**At the definition.** Use atomic units, real functions and a singlet pair with normalised symmetric orbital product $\phi_{ij}$. Let $f$ be the closed-shell Fock operator, $p$ the projector on the occupied orbitals and $q=1-p$; subscripts 1 and 2 label electrons. The occupied orbitals diagonalise $pfp$ with energies $e_k$, the lowest being $e_c$. Put $\bar e=(e_i+e_j)/2$ and suppose $q(f-\bar e)q\ge gq$ with $g>0$. The weak orthogonality functional is

$$J[\tau]=\langle\tau|A|\tau\rangle+2\langle\tau|s\rangle,\qquad A=h_1+h_2,\qquad s=q_1q_2r_{12}^{-1}\phi_{ij},$$

$$h=f-\bar e+\Delta p,\qquad \Delta=\bar e-e_c+\eta,\qquad \eta>0.$$

Restricting $J$ to functions $q_1q_2\tau$ gives the strong orthogonality functional $J_{\rm SO}$. Each $f$ or $p$ between geminals adds one electron coordinate, so $J$ needs three-electron integrals, whereas $f_1p_2$ in $J_{\rm SO}$ needs four-electron ones.

**At "$f$ commutes with $p$".** Split the pair space with $Q=q_1q_2$, $M=p_1q_2+q_1p_2$ and $P=p_1p_2$. Since $php\ge\eta p$ and $qhq\ge gq$, the diagonal blocks of $A$ obey, each within its sector,

$$A_Q\ge2g,\qquad A_M\ge g+\eta,\qquad A_P\ge2\eta.$$

Thus $J_{\rm SO}$ has its minimum, the pair energy $\varepsilon_{ij}=\langle\chi|s\rangle$, at $\chi=-A_Q^{-1}s$. The rest of $A$ is $V=v_1+v_2$, with $v=pfq+qfp$; it connects $Q$ with $M$ and $M$ with $P$. Hence

$$J[\tau]=J_{\rm SO}[Q\tau]+\langle\tau|A_M+A_P|\tau\rangle+\langle\tau|V|\tau\rangle.$$

The assumption enters here. If $[f,p]=0$, then $v=0$ and $J[\tau]\ge J_{\rm SO}[Q\tau]\ge\varepsilon_{ij}$, with equality throughout at $\tau=\chi$.

**Without the assumption.** Define $\varepsilon_{ij}$ as before, but allow $0<\|v\|^2<\eta g$. Then $h$ remains positive definite and $\min J=-\langle s|A^{-1}|s\rangle$. With $D=A-V$, expand

$$A^{-1}=D^{-1}-D^{-1}VD^{-1}+D^{-1}VD^{-1}VD^{-1}-\dots$$

Odd orders contribute nothing, because returning to $Q$ takes an even number of steps. The shift $\delta=\min J-\varepsilon_{ij}$ is therefore

$$\delta=\delta^{(2)}+O(\|v\|^4),\qquad \delta^{(2)}=-\langle V\chi|A_M^{-1}|V\chi\rangle.$$

Because $v_1\chi$ and $v_2\chi$ are orthogonal,

$$|\delta^{(2)}|\le\frac{2\|v\|^2\|\chi\|^2}{g+\eta}.$$

**At "upper bound".** We still have $J[\chi]=\varepsilon_{ij}$, but now $A\chi+s=V\chi$. Along $\tau=\chi-\lambda V\chi$ the slope at $\lambda=0$ is $-2\|V\chi\|^2$. Whenever $V\chi\ne0$, the functional dips below $\varepsilon_{ij}$ for every finite $\eta$.

**The size for valence pairs.** Model the HF molecule with these assumed parameters, all energies being in hartree:

- one core orbital at $e_c$ = −26 and four valence orbitals at $e_b$ = −1;
- one virtual orbital $a$ at $e_a$ = 2;
- a coupling $\langle k|f|a\rangle=w$ = 0.01 to each occupied orbital $k$;
- a source $s=K\,a(1)a(2)$ with $K$ = 0.4 for each singlet valence pair.

Then $g=e_a-e_b$, $\chi=-(K/2g)\,a(1)a(2)$ and $\varepsilon_{ij}=-K^2/2g$ = −0.0267. Either electron can drop into orbital $k$, with denominator $g+\eta+e_k-e_c$. With $d=e_b-e_c$,

$$\delta^{(2)}=-\frac{K^2w^2}{2g^2}\left[\frac1{g+\eta}+\frac4{g+\eta+d}\right].$$

The first term belongs to the core. Its denominator lacks $d$, because $\Delta=d+\eta$ lifts the core level of $h$ just to $\eta$. The model gives, per pair:

| $\eta$ | $\delta^{(2)}$ | $\delta$ from inverting $A$ | core share of $\delta^{(2)}$ |
|---|---|---|---|
| 0.1 | −4.133 × 10⁻⁷ | −4.134 × 10⁻⁷ | 0.69 |
| 1 | −3.448 × 10⁻⁷ | −3.448 × 10⁻⁷ | 0.64 |
| 10 | −1.619 × 10⁻⁷ | −1.619 × 10⁻⁷ | 0.42 |

In the first row the correction is a fraction 1.55 × 10⁻⁵ of the model's pair energy.

**At "$\eta>0$".** Eliminating the occupied block shows that the model's $h$ is positive definite precisely when

$$g>\frac{w^2}{\eta}+\frac{4w^2}{\eta+d},$$

that is, for $\eta$ above 3.33 × 10⁻⁵ hartree. Below this threshold $h$ has an eigenvector $u$ with negative eigenvalue, and $J[\lambda\,u(1)u(2)]\to-\infty$ as $\lambda\to\infty$. Without commutation, a positive $\eta$ no longer guarantees that a minimum exists.

The depth $-\delta$ of the minimum below $\varepsilon_{ij}$ is plotted against $\eta$, starting just above this threshold, for the model with $g$ = 3, $d$ = 25, $w$ = 0.01 and $K$ = 0.4 hartree. Inverting $A$ gives nearly $-\delta^{(2)}$ over most of the range, but the full result diverges as $\eta$ falls to the threshold, while the second-order one stays finite. Of the two terms in $\delta^{(2)}$, the core term is the larger up to $\eta=d/3-g$ = 5.3 hartree.

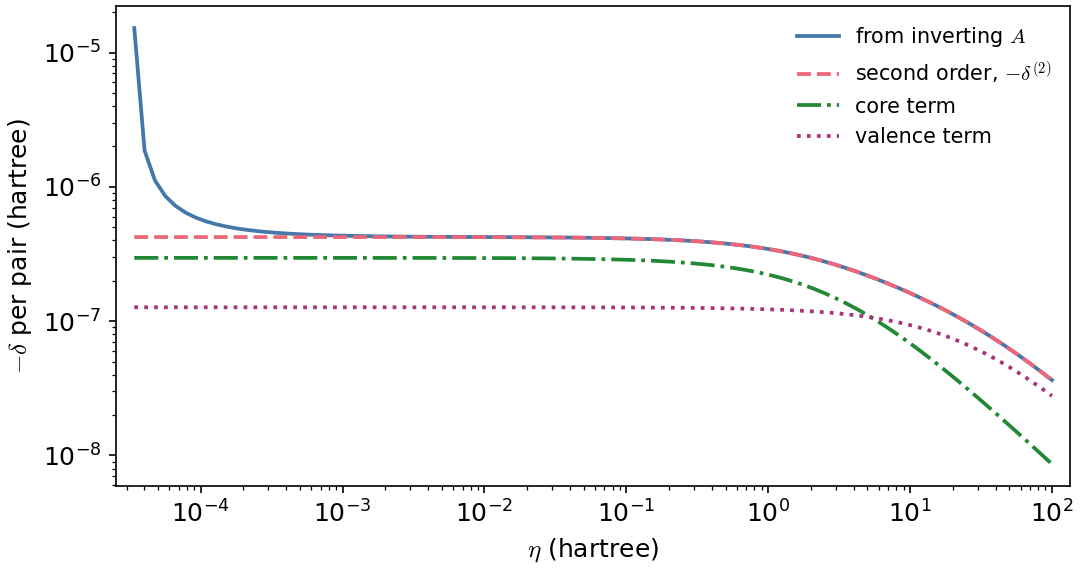

